# Does silicon leave the surface? Growth-rate series for disilane-doped GaAs at 600 °C

## Readings

I have four GaAs layers doped with Si from disilane. All readings here were made for this exercise and rounded as data are. $R$ is the growth rate (thickness per time) and $N$ the total atomic density of Si in the layer, whether or not it is electrically active.

| Layer | $R$ (nm/s) | $N$ (cm⁻³) |
|---|---|---|
| 1 | 0.2 | 4.17 × 10¹⁸ |
| 2 | 0.4 | 2.19 × 10¹⁸ |
| 3 | 0.8 | 1.05 × 10¹⁸ |
| 4 | 1.6 | 5.45 × 10¹⁷ |

Each $N$ carries an independent relative standard error $s$ = 3 %. On top of that, all four share one calibration factor with a relative standard error of 10 %. I take $R$ as free of error until the section on shared errors.

There is one more reading. At the end of layer 2 the disilane was shut off while growth went on at the same $R$. The Si density then fell exponentially with a decay length $\lambda$ = 3.1 nm, corrected for instrument broadening, with a relative standard error of 8 %.

I want three quantities: the supply of Si to the surface, the desorption rate, and the length that links surface and bulk densities.

## Model

Let $n_s$ be the Si density per area in the surface layer, and $J$ the number of Si atoms that enter this layer per area and time. An atom leaves by burial or by desorption. My premises are:

- surface and fresh crystal stay in partition equilibrium, $n_s = L_s N$, with a constant length $L_s$;
- desorption is first order, with rate constant $k_\mathrm{des}$;
- buried Si doesn't move;
- $J$, $L_s$ and $k_\mathrm{des}$ are the same for all four layers, so $R$ is varied through the gallium supply alone.

Burial removes $RN$ atoms per area and time, so

$$\frac{dn_s}{dt} = J - RN - k_\mathrm{des} n_s = J - \left(\frac{R}{L_s}+k_\mathrm{des}\right) n_s .$$

The surface density relaxes at the rate $R/L_s + k_\mathrm{des}$ to a steady value, and there

$$N = \frac{J}{R+v}, \qquad v \equiv k_\mathrm{des} L_s .$$

The velocity $v$ is what $R$ has to be compared with. For $v \ll R$ the dopant is non-volatile and $N \to J/R$. For $v \gg R$ it is volatile and $N \to J/v$, which doesn't contain $R$.

The fraction of the supplied atoms that gets buried is $\varphi = RN/J = R/(R+v)$. It also sets the growth-rate exponent:

$$\frac{d\ln N}{d\ln R} = -\frac{R}{R+v} = -\varphi .$$

For the temperature dependence I put $k_\mathrm{des} = \nu\, e^{-E/k_BT}$ and hold $J$, $L_s$ and $\nu$ fixed. Then

$$\frac{d\ln N}{d(1/k_BT)} = E\,\frac{v}{R+v} = (1-\varphi)\,E .$$

So the two signatures are complementary. A non-volatile dopant shows the full $1/R$ law and no activation from desorption. A volatile one shows the full energy $E$ and no dependence on $R$, and its doping falls as the temperature rises.

## What the series can and can't tell

The steady densities contain $k_\mathrm{des}$ and $L_s$ as a product, so no series in $R$ separates them. It yields $J$ and $v$. The tail has to do the rest.

Because the errors are relative, I fit logarithms:

$$\ln N_i = \ln J - \ln(R_i+v) + \varepsilon_i ,$$

where the $\varepsilon_i$ are independent with standard deviation $s$. For a trial $v$ the best $\ln J$ is the mean of $y_i = \ln[N_i(R_i+v)]$. What remains to be minimised is $\sum_i (y_i-\bar y)^2$. With $u_i = 1/(R_i+v)$, its derivative with respect to $v$ vanishes when

$$\sum_i (u_i-\bar u)\,y_i = 0 .$$

I solve this for $v$ numerically and obtain

- $v$ = 0.0069 nm/s,
- $J$ = 8.69 × 10¹⁰ cm⁻² s⁻¹.

The remaining sum of squares, divided by $s^2$, is 1.5. Its expectation is 2, for four readings less two parameters, so the scatter gives me no reason to reject the model.

## How the errors carry through

I linearise around the fitted curve. Small errors $\varepsilon_i$ shift the parameters by the least-squares solution of $\varepsilon_i = \delta\ln J - u_i\,\delta v$. With $Q = \sum_i (u_i-\bar u)^2$ this is

$$\delta v = -\frac{1}{Q}\sum_i (u_i-\bar u)\,\varepsilon_i, \qquad \delta \ln J = \bar\varepsilon + \bar u\,\delta v .$$

Since $\sum_i(u_i-\bar u)=0$, the errors $\bar\varepsilon$ and $\delta v$ are uncorrelated. For $n$ layers it follows that

$$\sigma_v = \frac{s}{\sqrt Q}, \qquad \sigma_{\ln J} = s\sqrt{\frac1n+\frac{\bar u^2}{Q}}, \qquad \mathrm{cov}(\ln J, v) = \frac{s^2\bar u}{Q} .$$

For my layers $\sigma_v$ = 0.0093 nm/s, which exceeds the fitted $v$ itself. The independent errors leave $J$ uncertain by 2.6 %. The correlation coefficient of the two is 0.82: a larger supply with more desorption fits nearly as well as a smaller supply with less.

So I have a value for $J$ and a limit for $v$. As a convention I take the estimate plus two standard errors:

$$v \lesssim v_\mathrm{up} = v + 2\sigma_v ,$$

which is 0.026 nm/s. At the slowest growth rate, where desorption has the most time to act, $v_\mathrm{up}$ still corresponds to a buried fraction of 89 %. Within the model, the readings put Si on the non-volatile side in all four layers.

How much desorption do the four readings allow? The plot shows the buried flux $RN$ against $R$ for $v=0$, for the fitted $v$ = 0.0069 nm/s and for $v_\mathrm{up}$ = 0.026 nm/s, each with the $J$ that fits best at that $v$. Desorption bends the curves down towards slow growth, but at the four measured rates the fitted curve stays closer to the line for $v=0$ than the readings scatter.

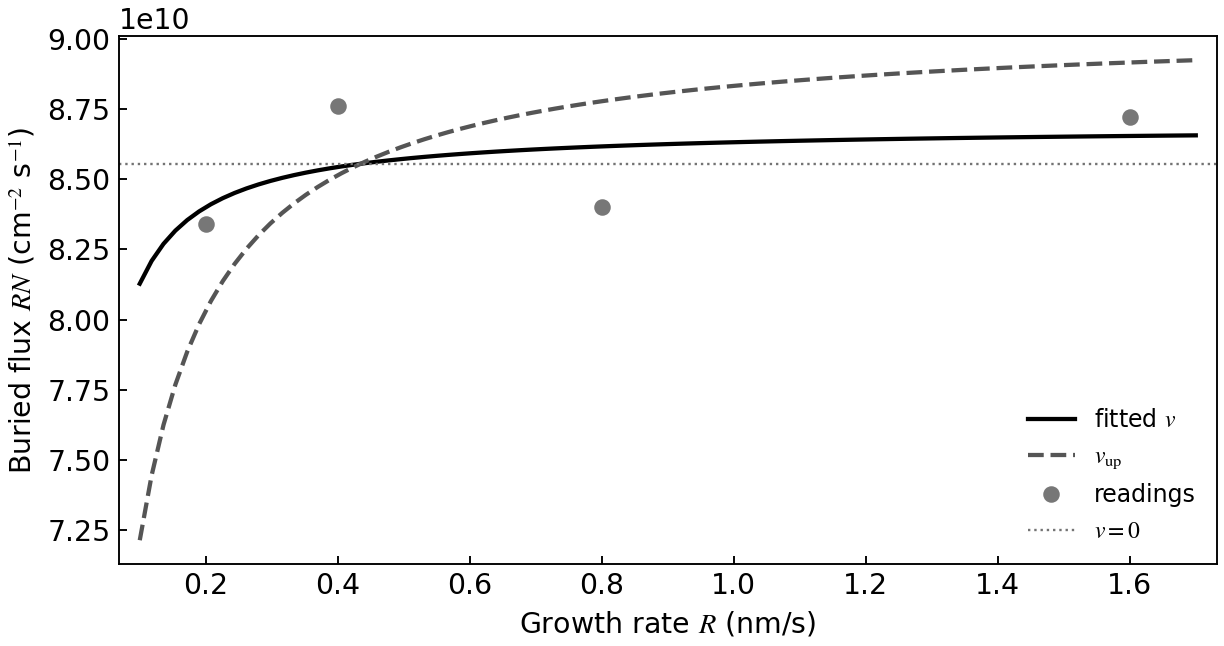

**Why $v$ is so poorly known.** Take one reading at each of two rates $R_a<R_b$. Then $Q=(u_a-u_b)^2/2$, and

$$\frac{\sigma_v}{v} = \sqrt2\, s\;\frac{(R_a+v)(R_b+v)}{v\,(R_b-R_a)} .$$

This diverges for $v\to0$, where desorption leaves no trace, and for $v\to\infty$, where both densities become equal and fix just the ratio $J/v$. The minimum lies at $v=\sqrt{R_aR_b}$, with

$$\left(\frac{\sigma_v}{v}\right)_\mathrm{min} = \sqrt2\, s\;\frac{\sqrt{R_b}+\sqrt{R_a}}{\sqrt{R_b}-\sqrt{R_a}} .$$

With my outermost rates, a dopant with $v$ = 0.57 nm/s would be measured to 8.9 % from two layers. The same quality of data gives a relative error of 130 % for the $v$ found here, even with four.

## Shared errors

A common factor $(1+c)$ on all $N_i$ adds the same constant to every $y_i$. It drops out of the condition for $v$ and passes in full into $J$. Adding it in quadrature raises the relative error of $J$ to 10.3 %. The calibration therefore dominates the error of $J$ and leaves the limit on $v$ untouched.

A common factor $(1+g)$ on all $R_i$ multiplies both $J$ and $v$ by $(1+g)$, because

$$\frac{(1+g)J}{(1+g)R+(1+g)v} = \frac{J}{R+v} .$$

The buried fraction doesn't change under either factor.

## The tail separates the product

After shut-off $J=0$, and $n_s$ decays at the rate $R/L_s+k_\mathrm{des}$. In a time $t$ the crystal grows by $z=Rt$, so $N\propto e^{-z/\lambda}$ with

$$\frac1\lambda = \frac1{L_s}+\frac{k_\mathrm{des}}{R}, \qquad\text{or}\qquad L_s = \lambda\left(1+\frac vR\right).$$

I can check this by counting atoms. At shut-off the surface holds $L_sN_0$ atoms per area, where $N_0$ is the bulk density at that moment. The tail buries $\int_0^\infty N_0e^{-z/\lambda}dz = N_0\lambda$ of them. The buried share is $\lambda/L_s = R/(R+v)=\varphi$, the same fraction as in steady growth.

With $R$ of layer 2 I get $L_s$ = 3.15 nm. The errors of $\lambda$ and $v$ are independent, so

$$\left(\frac{\sigma_{L_s}}{L_s}\right)^2 = \left(\frac{\sigma_\lambda}{\lambda}\right)^2+\left(\frac{\sigma_v}{R+v}\right)^2 ,$$

which amounts to 8.3 %. The poor knowledge of $v$ does little harm here, because it enters divided by $R+v$.

For the desorption rate, $k_\mathrm{des}=v/L_s = vR/[\lambda(R+v)]$, hence

$$\sigma_k^2 = \left(\frac{\lambda\,\sigma_v}{L_s^2}\right)^2+\left(k_\mathrm{des}\frac{\sigma_\lambda}{\lambda}\right)^2 .$$

The estimate is 0.0022 s⁻¹ with a standard error of 0.0029 s⁻¹. Again I keep the limit at two standard errors, $k_\mathrm{up}$ = 0.0080 s⁻¹.

## From the rate limit to an energy

One temperature can't give an activation energy without a prefactor. With an assumed $\nu$ = 10¹³ s⁻¹, the rate limit turns into

$$E \gtrsim k_BT\,\ln\frac{\nu}{k_\mathrm{up}} ,$$

which is 2.62 eV. A prefactor ten times larger raises this by $k_BT\ln 10$ = 0.17 eV. The number belongs to the model with its assumed prefactor.

The series also limits how much activation I could see in the doping itself. In layer 1 the apparent energy $(1-\varphi)E$ is at most 11 % of $E$ for $v\le v_\mathrm{up}$.

## Using the fit

For a next layer at $R$ = 1 nm/s the fit predicts $N$ = 8.63 × 10¹⁷ cm⁻³. With $u=1/(R+v)$, the correlated errors of $J$ and $v$ combine to

$$\sigma_{\ln N} = s\sqrt{\frac1n+\frac{(u-\bar u)^2}{Q}} ,$$

or 1.9 % before the calibration error. This is less than the corresponding error of $J$, since the new layer's $u$ lies closer to $\bar u$ than $u=0$ does, where $J$ is read off.

| Inferred quantity | Result | Relative error or status |
|---|---|---|
| $J$ | 8.69 × 10¹⁰ cm⁻² s⁻¹ | 10.3 %, with calibration |
| $L_s$ | 3.2 nm | 8.3 % |
| $v=k_\mathrm{des}L_s$ | below 0.026 nm/s | limit at two standard errors |
| $k_\mathrm{des}$ | below 0.0080 s⁻¹ | limit at two standard errors |